\section*{Thermal field strength for a macrospin}

\textbf{Problem.} A uniformly magnetized element of volume $V$ and saturation magnetization $M_s$ is in contact with a heat bath at temperature $T$. The bath acts through a white random field $\mathbf b(t)$, measured in tesla. Find the field strength for which the magnetization direction relaxes to the Boltzmann distribution, and evaluate it for a permalloy-type ellipse.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The magnetic moment is $M_sV\mathbf m$ with $|\mathbf m|=1$. The energy $E(\mathbf m)$ is smooth, independent of time and not constant on the unit sphere. It is extended smoothly to a neighbourhood of the sphere, and the effective field in tesla is
\begin{equation}
\mathbf B=-\frac{1}{M_sV}\nabla E ,\qquad \nabla=\partial/\partial\mathbf m .
\label{field}
\end{equation}
\item The motion obeys the Gilbert form of the Landau--Lifshitz--Gilbert equation, with the random field added to $\mathbf B$:
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf B+\mathbf b)+\alpha\,\mathbf m\times\dot{\mathbf m}.
\label{llg}
\end{equation}
Here $\gamma>0$ is the magnitude of the gyromagnetic ratio in $\mathrm{rad\,s^{-1}\,T^{-1}}$, and $\alpha>0$ is the Gilbert damping constant.
\item The random field is Gaussian with zero mean and
\begin{equation}
\langle b_i(t)b_j(s)\rangle=2D\,\delta_{ij}\,\delta(t-s),
\label{noise}
\end{equation}
where the constant $D$ is to be found. Products of $\mathbf m$ and $\mathbf b$ are read in the Stratonovich sense, so the ordinary rules of calculus apply.
\item The required equilibrium density per unit solid angle is $P_0=e^{-E/k_BT}/Z$, with $Z$ fixed by $\int P_0\,d\Omega=1$.
\end{enumerate}
Repeated indices are summed.

\subsection*{Step 1: Solve for the velocity}

The scalar product of \eqref{llg} with $\mathbf m$ gives $\mathbf m\cdot\dot{\mathbf m}=0$. By the ordinary chain rule, $|\mathbf m|$ stays equal to 1.

Let $K$ be the matrix defined by $K\mathbf a=\mathbf m\times\mathbf a$, and put $\mathbf h=\mathbf B+\mathbf b$. Applying $K$ to \eqref{llg} gives
\begin{equation}
K\dot{\mathbf m}=-\gamma K^2\mathbf h+\alpha K^2\dot{\mathbf m}
=-\gamma K^2\mathbf h-\alpha\dot{\mathbf m},
\end{equation}
because $K^2\dot{\mathbf m}=\mathbf m(\mathbf m\cdot\dot{\mathbf m})-|\mathbf m|^2\dot{\mathbf m}=-\dot{\mathbf m}$. Inserting this in the last term of \eqref{llg} and collecting $\dot{\mathbf m}$ yields
\begin{equation}
\dot{\mathbf m}=G(\mathbf B+\mathbf b),\qquad
G=-\frac{\gamma}{1+\alpha^2}\left(K+\alpha K^2\right).
\label{explicit}
\end{equation}
The random field therefore enters both the precession and the damping term.

The formula for $G$ also defines a motion near the unit sphere. Since $\mathbf m\cdot(\mathbf m\times\mathbf a)=0$ for every $\mathbf a$, each column of $G$ is tangent to the sphere through $\mathbf m$. Since $\mathbf m\times\mathbf m=0$, also
\begin{equation}
G\mathbf m=0 .
\label{null}
\end{equation}

\subsection*{Step 2: Write the Fokker--Planck equation}

For a Stratonovich equation with smooth coefficients and noise \eqref{noise}, the density $\rho(\mathbf m,t)$ obeys the Fokker--Planck equation
\begin{equation}
\frac{\partial\rho}{\partial t}
=-\partial_i\left(G_{ij}B_j\rho\right)
+D\,\partial_i\left[G_{ij}\,\partial_k\left(G_{kj}\rho\right)\right].
\label{fp}
\end{equation}
All currents in \eqref{fp} are tangent to spheres centred at the origin. The equation therefore closes on the unit sphere, where $\rho$ is proportional to the density $P$ per unit solid angle, and the divergence becomes the surface divergence.

The inner derivative in \eqref{fp} contains $\partial_kG_{kj}$. Column $j$ of $K$ is $\mathbf m\times\mathbf e_j$, whose divergence is zero. Column $j$ of $K^2$ is $\mathbf m\,m_j-|\mathbf m|^2\mathbf e_j$, whose divergence is $3m_j+m_j-2m_j=2m_j$. Hence
\begin{equation}
\partial_kG_{kj}=-\frac{2\gamma\alpha}{1+\alpha^2}\,m_j,
\qquad G_{ij}\,\partial_kG_{kj}=0,
\end{equation}
where the second relation follows from \eqref{null}. The diffusion term reduces to
\begin{equation}
D\,\partial_i\left[(GG^{\mathsf T})_{ik}\,\partial_k\rho\right].
\end{equation}

To evaluate the matrix, use $K^{\mathsf T}=-K$ and $K^3=-|\mathbf m|^2K$. The terms of third order in $K$ cancel:
\begin{equation}
GG^{\mathsf T}=\frac{\gamma^2}{(1+\alpha^2)^2}\left(-K^2+\alpha^2K^4\right)
=\frac{\gamma^2(1+\alpha^2|\mathbf m|^2)}{(1+\alpha^2)^2}
\left(|\mathbf m|^2\mathbf 1-\mathbf m\mathbf m^{\mathsf T}\right).
\end{equation}
On the unit sphere this is $\gamma^2\Pi/(1+\alpha^2)$, where $\Pi=\mathbf 1-\mathbf m\mathbf m^{\mathsf T}$ projects onto the tangent plane. The surface gradient is $\nabla_s=\Pi\nabla$.

With $K^2\mathbf B=-\Pi\mathbf B$ and \eqref{field}, the deterministic velocity is
\begin{equation}
G\mathbf B=\frac{\gamma}{(1+\alpha^2)M_sV}
\left(\mathbf m\times\nabla_sE-\alpha\nabla_sE\right).
\label{drift}
\end{equation}
The Fokker--Planck equation on the sphere is therefore
\begin{equation}
\frac{\partial P}{\partial t}=-\nabla_s\cdot\mathbf J,\qquad
\mathbf J=(G\mathbf B)P-\kappa\nabla_sP,\qquad
\kappa=\frac{D\gamma^2}{1+\alpha^2}.
\label{sphere}
\end{equation}

\subsection*{Step 3: Require a stationary Boltzmann density}

For $P=P_0$ one has $\nabla_sP_0=-P_0\nabla_sE/k_BT$. Equations \eqref{drift} and \eqref{sphere} give
\begin{equation}
\mathbf J_0=\frac{\gamma P_0}{(1+\alpha^2)M_sV}\,\mathbf m\times\nabla_sE
+C\,P_0\nabla_sE,
\end{equation}
\begin{equation}
C=\frac{\gamma}{1+\alpha^2}\left(\frac{\gamma D}{k_BT}-\frac{\alpha}{M_sV}\right).
\end{equation}

The precession current has no divergence. Indeed $P_0\,\mathbf m\times\nabla E=-k_BT\,\mathbf m\times\nabla P_0$, and
\begin{equation}
\nabla\cdot(\mathbf m\times\nabla P_0)
=\nabla P_0\cdot(\nabla\times\mathbf m)-\mathbf m\cdot(\nabla\times\nabla P_0)=0 .
\end{equation}
Stationarity thus requires $C\,\nabla_s\cdot(P_0\nabla_sE)=0$. Multiply by $E$ and integrate by parts over the closed sphere:
\begin{equation}
C\int P_0|\nabla_sE|^2\,d\Omega=0 .
\end{equation}
The integral is positive because $P_0>0$ and $E$ is not constant. Hence $C=0$, which fixes
\begin{equation}
D=\frac{\alpha k_BT}{\gamma M_sV}.
\label{D}
\end{equation}
This value does not depend on the form of $E$. The factors $1+\alpha^2$ have cancelled without any assumption that $\alpha$ is small.

\subsection*{Step 4: Prove relaxation to that density}

Stationarity alone does not show that other initial densities approach $P_0$. Write $P=P_0f$ and let $\mathbf v$ be the precession part of \eqref{drift}. With \eqref{D}, the terms containing $f\nabla_sE$ cancel in the current, leaving
\begin{equation}
\mathbf J=P_0f\,\mathbf v-\kappa P_0\nabla_sf .
\end{equation}
Measure the distance from equilibrium by $N=\int P_0(f-1)^2d\Omega$, taken finite at the start. Integration by parts gives
\begin{equation}
\frac{dN}{dt}=2\int\nabla_sf\cdot\mathbf J\,d\Omega
=\int P_0\mathbf v\cdot\nabla_s(f^2)\,d\Omega
-2\kappa\int P_0|\nabla_sf|^2\,d\Omega .
\end{equation}
The first integral on the right vanishes after another integration by parts, because $\nabla_s\cdot(P_0\mathbf v)=0$.

Since $P_0$ is smooth and positive on the compact sphere, and normalization gives $\int P_0(f-1)\,d\Omega=0$, the Poincar\'e inequality supplies a constant $\lambda>0$ with $\int P_0|\nabla_sf|^2d\Omega\ge\lambda N$. Therefore
\begin{equation}
N(t)\le N(0)\,e^{-2\kappa\lambda t}.
\end{equation}
By the Cauchy--Schwarz inequality, $\int|P-P_0|\,d\Omega\le\sqrt N$, so $P$ tends to $P_0$.

\subsection*{Step 5: State the result and the role of the noise convention}

Equations \eqref{noise} and \eqref{D} give the required thermal field:
\begin{equation}
\boxed{\;\langle b_i(t)b_j(s)\rangle
=\frac{2\alpha k_BT}{\gamma M_sV}\,\delta_{ij}\,\delta(t-s)\;}
\label{result}
\end{equation}
with $\mathbf b$ in tesla, $\gamma$ in $\mathrm{rad\,s^{-1}\,T^{-1}}$ and Stratonovich products.

The noise convention is part of the result. If \eqref{explicit} were read in the It\^o sense with the same coefficients, It\^o's formula would give, for a start on the unit sphere,
\begin{equation}
\frac{d}{dt}\langle|\mathbf m|^2\rangle
=2D\,\mathrm{tr}(GG^{\mathsf T})=\frac{4D\gamma^2}{1+\alpha^2}>0,
\end{equation}
since $\mathbf m\cdot G\mathbf B=0$ and $\mathrm{tr}\,\Pi=2$. The magnetization would leave the unit sphere, contrary to the first premise.

\subsection*{Step 6: Check the factor in a uniform field}

Take $\mathbf B=B\mathbf e_z$ with $B>0$, so that $E=-M_sVBm_z$, and define $\xi=M_sVB/k_BT$. Multiplying \eqref{sphere} by $m_z$ and integrating, with $\nabla_s^2m_z=-2m_z$, gives
\begin{equation}
\frac{d\langle m_z\rangle}{dt}
=\frac{\gamma\alpha B}{1+\alpha^2}\langle1-m_z^2\rangle
-2\kappa\langle m_z\rangle .
\end{equation}
For the Boltzmann density, with $u=m_z$, integration by parts yields
\begin{equation}
\int_{-1}^{1}(1-u^2)e^{\xi u}\,du
=\frac{2}{\xi}\int_{-1}^{1}u\,e^{\xi u}\,du,
\qquad\text{so}\qquad
\langle1-m_z^2\rangle=\frac{2\langle m_z\rangle}{\xi}.
\end{equation}
The equilibrium mean $\langle m_z\rangle$ is positive, so a zero time derivative requires $\kappa=\gamma\alpha B/[(1+\alpha^2)\xi]$. Substituting the definitions of $\kappa$ and $\xi$ reproduces \eqref{D}, including its numerical factor.

\subsection*{Step 7: Numerical illustration}

Treat a permalloy ellipse as a model macrospin with full axes $100\ \mathrm{nm}$ and $50\ \mathrm{nm}$ and thickness $3\ \mathrm{nm}$, at $T=300\ \mathrm K$. The assumed model parameters are $M_s=800000\ \mathrm{A/m}$, $\alpha=0.01$ and a spectroscopic factor $g=2$. With $\mu_B$ the Bohr magneton,
\begin{equation}
\gamma=\frac{g\mu_B}{\hbar}=176\ \mathrm{rad\,ns^{-1}\,T^{-1}} .
\end{equation}
The volume of the elliptic cylinder is
\begin{equation}
V=\frac{\pi}{4}\,(100\ \mathrm{nm})(50\ \mathrm{nm})(3\ \mathrm{nm})
=11781\ \mathrm{nm^3}.
\end{equation}
Thus $M_sV=58.8\ \mathrm{eV/T}$ and $k_BT=25.9\ \mathrm{meV}$. Equation \eqref{result} gives the strength
\begin{equation}
2D=\frac{2\alpha k_BT}{\gamma M_sV}=50.0\ \mathrm{mT^2\,ps}.
\end{equation}

To express this as a field amplitude, average one Cartesian component over an interval $\Delta t$. From \eqref{noise},
\begin{equation}
\left\langle\left(\frac1{\Delta t}\int_0^{\Delta t}b_i\,dt\right)^2\right\rangle
=\frac{1}{\Delta t^2}\int_0^{\Delta t}\!\int_0^{\Delta t}2D\,\delta(t-s)\,dt\,ds
=\frac{2D}{\Delta t}.
\end{equation}
For $\Delta t=1\ \mathrm{ps}$, the root-mean-square averaged field per component in this model is
\begin{equation}
\sqrt{\frac{2D}{\Delta t}}=7.07\ \mathrm{mT}.
\end{equation}

The averaged field halves whenever $\Delta t$ is made four times longer, so the curves are parallel straight lines on logarithmic axes. They show the root-mean-square field per component for three damping constants, with the ellipse, $M_s$, $g$ and $T=300\ \mathrm K$ held fixed. At every $\Delta t$, stronger damping requires a larger thermal field.

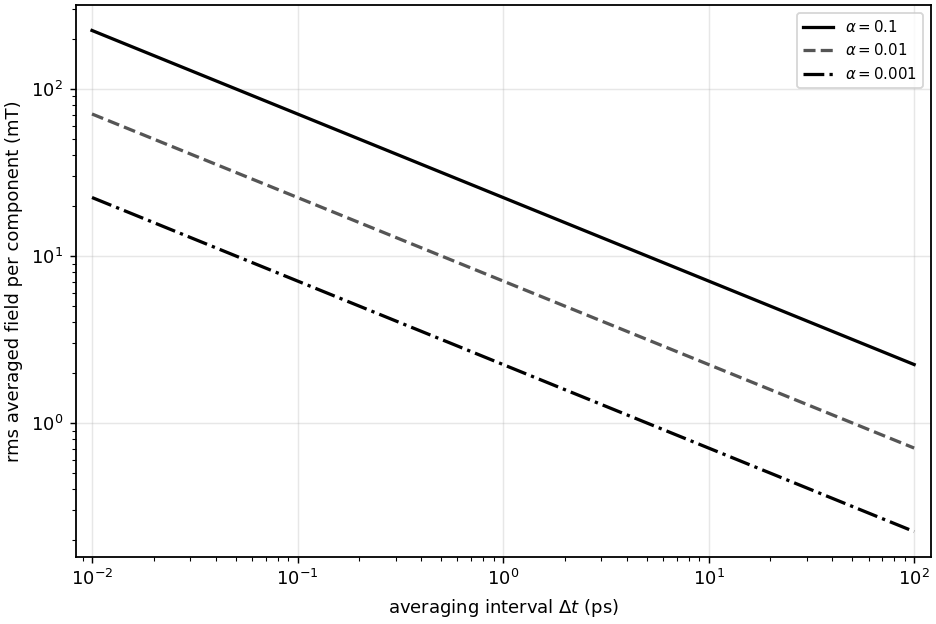

